\section*{Response of the resistance--charge product of a lateral 2DEG switch}

\subsection*{Premises and result}

The drift region of a lateral GaN switch is modelled as a two-dimensional electron gas (2DEG) of length $L$ along the current, width $W$, sheet density $n_s$ and mobility $\mu$. The elementary charge is $q>0$, and $V$ is the rated off-state voltage. Four premises are used.
\begin{enumerate}
\item In the on state the sheet is uniform and $\mu$ is independent of the field. The on-resistance $R_{\mathrm{on}}$ is that of the drift region.
\item In the off state at voltage $V$ the entire 2DEG of the drift region has left through the drain. The output charge $Q_{\mathrm{oss}}$ is the magnitude of this charge.
\item The drift length is $L=V/E_c$. The usable average lateral field $E_c$ is the largest permitted ratio of off-state voltage to drift length. It is taken to be independent of $n_s$, $W$, $L$ and temperature.
\item The device has a uniform temperature $T$. The density is independent of $T$, and the mobility is independent of $n_s$ and follows the assumed law
\begin{equation}
\mu=\mu_0\left(\frac{T}{T_0}\right)^{-\gamma},\qquad \gamma>0 .
\label{eq:mu}
\end{equation}
\end{enumerate}

A small on-state voltage $u$ across the drift region gives the electrons a speed $\mu u/L$ and drives a current $I=qn_sW\mu u/L$. The sheet holds $n_sWL$ electrons. Hence
\begin{equation}
R_{\mathrm{on}}=\frac{u}{I}=\frac{L}{qn_s\mu W},\qquad
Q_{\mathrm{oss}}=qn_sWL .
\label{eq:RQ}
\end{equation}
The factor $qn_sW$ cancels in the product, and premise 3 eliminates $L$:
\begin{equation}
\Pi\equiv R_{\mathrm{on}}Q_{\mathrm{oss}}=\frac{L^2}{\mu}=\frac{V^2}{\mu E_c^2}.
\label{eq:product}
\end{equation}
The cancellation occurs because the electrons that carry the on-current are those removed at turn-off. With the transit time $\tau=L^2/(\mu u)$ the current is $I=Q_{\mathrm{oss}}/\tau$, so $\Pi=u\tau$, and $\tau$ does not depend on the number of electrons. The unit of $\Pi$ is $\Omega\,\mathrm{C}=\mathrm{V\,s}$.

Let a prime mark a quantity after a change. Equations~\eqref{eq:mu} and~\eqref{eq:product} give
\begin{equation}
\frac{\Pi'}{\Pi}=\left(\frac{V'}{V}\right)^{2}\left(\frac{E_c'}{E_c}\right)^{-2}\left(\frac{T'}{T}\right)^{\gamma},
\label{eq:ratio}
\end{equation}
and, in differential form,
\begin{equation}
d\ln\Pi=2\,d\ln V-2\,d\ln E_c+\gamma\,d\ln T .
\label{eq:diff}
\end{equation}
A change of $V$ or $E_c$ in these relations is a redesign, since $L$ follows it. A change of $T$ acts on a fixed geometry.

\subsection*{Reference device}

The reference switch is rated at $V=650\,\mathrm{V}$ and runs at $T=423\,\mathrm{K}$. Its assumed parameters are $\mu_0=1500\,\mathrm{cm^2/(V\,s)}$ at $T_0=300\,\mathrm{K}$, $\gamma=1.5$, $E_c=1\,\mathrm{MV/cm}$, $n_s=10^{13}\,\mathrm{cm^{-2}}$ and $W=100\,\mathrm{mm}$. All numbers below belong to this model.

At the running temperature the mobility is reduced to $\mu=896\,\mathrm{cm^2/(V\,s)}$. The drift length is $L=6.50\,\mathrm{\mu m}$, and
\begin{equation}
R_{\mathrm{on}}=0.0453\,\Omega,\qquad
Q_{\mathrm{oss}}=10.4\,\mathrm{nC},\qquad
\Pi=0.472\,\Omega\,\mathrm{nC}.
\end{equation}

\subsection*{Question}

Start from the reference device each time. Predict the sign and size of the change in $\Pi$, then calculate it.
\begin{itemize}
\item[(a)] The device is cooled to 300 K.
\item[(b)] It is redesigned for a rating of 1200 V.
\item[(c)] It is redesigned for a usable field of 1.2 MV/cm.
\item[(d)] The sheet density is raised by 50\%, or the width is doubled.
\item[(e)] The density is graded linearly along the drift region at fixed mean.
\item[(f)] The unchanged device is switched at 400 V.
\item[(g)] The terminals are given a series resistance and a parallel capacitance.
\end{itemize}
Changes (a) to (d) keep the four premises. Changes (e) to (g) each relax premise 1, premise 2 or both, so the two factors of $\Pi$ must be recomputed.

\subsection*{(a) Lower temperature}

\emph{Reasoning.} Cooling changes neither the geometry nor the number of electrons, so $Q_{\mathrm{oss}}$ stays fixed. The mobility rises, so $R_{\mathrm{on}}$ and $\Pi$ fall by a common factor. Since $1<\gamma<2$, this factor lies between $(T_0/T)^2=0.50$ and $T_0/T=0.71$.

\emph{Calculation.} Equation~\eqref{eq:ratio} gives
\begin{equation}
\frac{\Pi'}{\Pi}=\frac{\mu}{\mu_0}=\left(\frac{T_0}{T}\right)^{\gamma}=0.597.
\end{equation}
The resistance falls to $0.0270\,\Omega$ and the product to $0.282\,\Omega\,\mathrm{nC}$. Read in reverse, heating from 300 K to 423 K multiplies the product by 1.67. At the reference point the relative slope is $d\ln\Pi/dT=\gamma/T$, or 0.355\% per kelvin.

\subsection*{(b) Higher rated voltage}

\emph{Reasoning.} At fixed $E_c$ a higher rating needs a longer drift region. The longer sheet has more resistance and also holds more charge, so the voltage ratio enters twice. That ratio lies between $\sqrt{3}$ and 2, so $\Pi$ rises by a factor between 3 and 4.

\emph{Calculation.} The length becomes $L'=12\,\mathrm{\mu m}$. Each factor in Eq.~\eqref{eq:RQ} grows by $V'/V=1.85$, and
\begin{equation}
\frac{\Pi'}{\Pi}=\left(\frac{V'}{V}\right)^2=3.41.
\end{equation}
Widening the new device to 185 mm restores the reference resistance. The whole increase then appears in the charge, which becomes 35.5 nC, and the drift area $WL$ grows by the same factor as $\Pi$.

\subsection*{(c) Higher usable field}

\emph{Reasoning.} A higher average field blocks the same voltage over a shorter length. Resistance and charge both fall. For a field increase of 20\%, Eq.~\eqref{eq:diff} gives a first-order drop of 40\%. The function $E_c^{-2}$ is convex and lies above its tangent, so the finite drop is smaller than this estimate.

\emph{Calculation.} The length becomes $L'=5.42\,\mathrm{\mu m}$, and
\begin{equation}
\frac{\Pi'}{\Pi}=\left(\frac{E_c}{E_c'}\right)^2=0.694,
\end{equation}
a drop of 30.6\%.

The field $E_c^*$ that gives the hot device the product of the cooled device in (a) follows from $\mu E_c^{*2}=\mu_0E_c^2$:
\begin{equation}
E_c^*=E_c\left(\frac{T}{T_0}\right)^{\gamma/2}=1.29\,\mathrm{MV/cm}.
\end{equation}
This exceeds 1.2 MV/cm, so change (c) recovers part of the heating penalty and leaves a factor of 1.16.

\subsection*{(d) More electrons or more width}

\emph{Reasoning.} Either change adds electrons that conduct in parallel with those already present and have the same transit time. Conductance and stored charge grow in the same proportion. The predicted change in $\Pi$ is zero.

\emph{Calculation.} By Eq.~\eqref{eq:RQ},
\begin{equation}
\frac{R_{\mathrm{on}}'}{R_{\mathrm{on}}}=\frac{n_sW}{n_s'W'},\qquad
\frac{Q_{\mathrm{oss}}'}{Q_{\mathrm{oss}}}=\frac{n_s'W'}{n_sW},\qquad
\frac{\Pi'}{\Pi}=1 .
\end{equation}
The denser sheet has $0.0302\,\Omega$ and 15.6 nC. The doubled width gives $0.0226\,\Omega$ and 20.8 nC. Both points lie on the hyperbola $R_{\mathrm{on}}Q_{\mathrm{oss}}=\Pi$ through the reference point.

Neither parameter can therefore undo the effect of heating on $\Pi$. Widening the hot device by the factor 1.67 brings its resistance down to that of (a), but raises its output charge to 17.4 nC.

\subsection*{(e) Graded sheet density}

Replace the uniform sheet of premise 1 by
\begin{equation}
n(x)=n_s(1+a\xi),\qquad \xi=\frac{2x}{L}-1,\qquad 0\le x\le L,
\end{equation}
with $|a|<1$, and keep $L$ and $\mu$. Take $a=0.5$.

\emph{Reasoning.} The mean density is unchanged, and so is the charge. The slices of the sheet are in series, and each contributes a resistance proportional to $1/n$. A slice that loses electrons gains more resistance than its mirror slice loses, so $\Pi$ rises. Reversing the sign of $a$ mirrors the profile without changing the resistance, so the effect is even in $a$. The mean of $\xi^2$ is $1/3$, and expanding $1/(1+a\xi)$ to second order predicts a rise of $a^2/3$, or 8.33\%.

\emph{Calculation.} Summing the slices gives
\begin{equation}
R_{\mathrm{on}}'=\frac{1}{q\mu W}\int_0^L\frac{dx}{n(x)},\qquad
Q_{\mathrm{oss}}'=qW\int_0^L n(x)\,dx=Q_{\mathrm{oss}},
\label{eq:graded}
\end{equation}
so that
\begin{equation}
\frac{\Pi'}{\Pi}=\frac12\int_{-1}^{1}\frac{d\xi}{1+a\xi}
=\frac{\mathrm{artanh}\,a}{a}=\sum_{k=0}^{\infty}\frac{a^{2k}}{2k+1}.
\end{equation}
The rise is 9.86\%. It exceeds the second-order estimate because the remaining terms of the series are positive.

For any positive profile the Cauchy--Schwarz inequality gives
\begin{equation}
\int_0^L n\,dx\int_0^L\frac{dx}{n}\ge L^2,
\end{equation}
with equality for constant $n$. By Eq.~\eqref{eq:graded}, $L^2/\mu$ is thus the least product of any fully depleted profile with the given length and a uniform mobility.

\subsection*{(f) Operation below the rating}

Replace premise 2 by an assumed depletion law. An off-state voltage $V_{\mathrm{op}}\le V$ empties a length $V_{\mathrm{op}}/E_c$ and leaves the rest of the sheet at density $n_s$. At $V_{\mathrm{op}}=V$ this law reproduces premise 2.

\emph{Reasoning.} The on-current still crosses the whole length $L$, so the resistance is unchanged. Less charge is removed at turn-off. The product falls with the first power of the voltage, in contrast to the second power found for the redesign in (b).

\emph{Calculation.} The removed charge is $Q_{\mathrm{oss}}'=qn_sWV_{\mathrm{op}}/E_c=6.41\,\mathrm{nC}$, and
\begin{equation}
\Pi'=\frac{VV_{\mathrm{op}}}{\mu E_c^2},\qquad
\frac{\Pi'}{\Pi}=\frac{V_{\mathrm{op}}}{V}=0.615.
\end{equation}
A device redesigned for a rating of 400 V would reach $(V_{\mathrm{op}}/V)^2=0.379$ of the reference product. At this operating voltage the unused length therefore costs a factor $V/V_{\mathrm{op}}=1.625$.

\subsection*{(g) Series resistance and parallel capacitance}

Extend premises 1 and 2 by a series resistance $r_c/W$ and a voltage-independent capacitance $c_pW$ across the switch. The assumed values are $r_c=0.5\,\Omega\,\mathrm{mm}$, for both contacts together, and $c_p=0.1\,\mathrm{pF/mm}$. Both are taken to be independent of $n_s$ and $T$.

\emph{Reasoning.} The contacts add resistance without adding output charge, and the capacitor adds charge without conducting. Both raise $\Pi$. The added resistance is 11.0\% of the drift resistance, and the added charge $c_pWV$ is 62.4\% of the sheet charge. The two factors multiply, so the rise exceeds the sum of these fractions, 73.5\%. Each addition scales with $W$ like the term it joins, so the width still cancels. Neither scales with $n_s$, so the density no longer cancels.

\emph{Calculation.} Multiplying the total resistance by the total charge gives
\begin{equation}
\Pi'=\left(R_{\mathrm{on}}+\frac{r_c}{W}\right)\left(Q_{\mathrm{oss}}+c_pWV\right)
=\Pi\,(1+\rho)(1+\kappa),
\label{eq:extra}
\end{equation}
where
\begin{equation}
\rho=\frac{r_cqn_s\mu}{L},\qquad \kappa=\frac{c_pE_c}{qn_s}
\end{equation}
are the two fractions above. The rise is 80.3\%.

Now multiply the density by a factor $y$, keeping $\rho$ and $\kappa$ for the reference values. The ratio in Eq.~\eqref{eq:extra} becomes
\begin{equation}
\frac{\Pi'(y)}{\Pi}=(1+\rho y)\left(1+\frac{\kappa}{y}\right)
=1+\rho\kappa+\rho y+\frac{\kappa}{y}.
\end{equation}
Its derivative $\rho-\kappa/y^2$ changes from negative to positive at
\begin{equation}
y^*=\sqrt{\frac{\kappa}{\rho}}=2.38,\qquad
\frac{\Pi'(y^*)}{\Pi}=\left(1+\sqrt{\rho\kappa}\right)^2=1.59.
\end{equation}
The density increase of (d) has $1<y<y^*$. It had no effect on the ideal product, but it lowers the product with terminal elements by 8.47\%.

A shallow minimum of 1.59 appears in the product with both terminal elements, at the density $y^*$ where the falling capacitance factor $1+\kappa/y$ crosses the rising resistance factor $1+\rho y$. The figure shows these two factors and their product $\Pi'(y)/\Pi$ against the density factor $y$, with $\rho=0.110$ and $\kappa=0.624$ held at their reference values. The ideal device stays at 1 for every density.

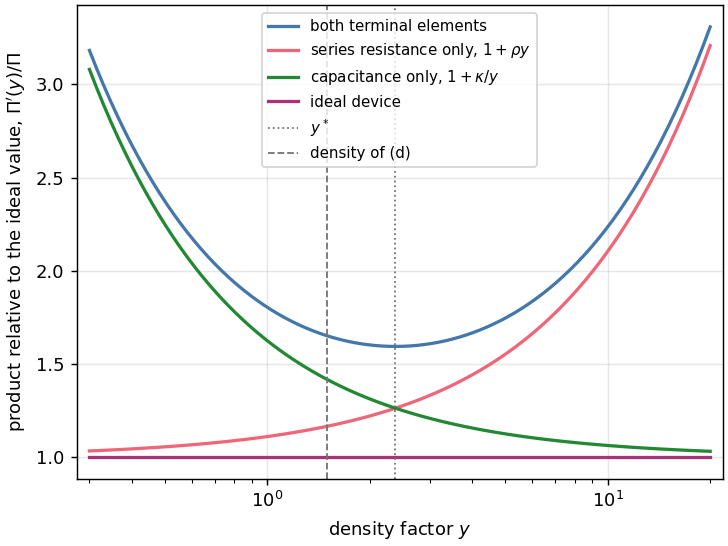

The temperature response also changes. In Eq.~\eqref{eq:extra} the drift resistance varies as $T^{\gamma}$ and makes up a fraction $1/(1+\rho)$ of the total resistance, while the other terms are constant. Hence
\begin{equation}
\frac{d\ln\Pi'}{d\ln T}=\frac{\gamma}{1+\rho}=1.35,
\end{equation}
which is smaller than the ideal exponent $\gamma$.

\subsection*{Answers}

The ratios refer to the reference device at 650 V and 423 K. In row (g) the resistance and charge include the terminal elements.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Resistance ratio & Charge ratio & $\Pi'/\Pi$ & $\Pi'$ ($\Omega\,\mathrm{nC}$)\\
\hline
(a) cooled to 300 K & 0.597 & 1 & 0.597 & 0.282\\
(b) rated at 1200 V & 1.85 & 1.85 & 3.41 & 1.61\\
(c) field 1.2 MV/cm & 0.833 & 0.833 & 0.694 & 0.327\\
(d) density raised & 0.667 & 1.50 & 1 & 0.472\\
(d) width doubled & $1/2$ & 2 & 1 & 0.472\\
(e) graded sheet & 1.10 & 1 & 1.10 & 0.518\\
(f) switched at 400 V & 1 & 0.615 & 0.615 & 0.290\\
(g) terminal elements & 1.11 & 1.62 & 1.80 & 0.851\\
\hline
\end{tabular}
\end{center}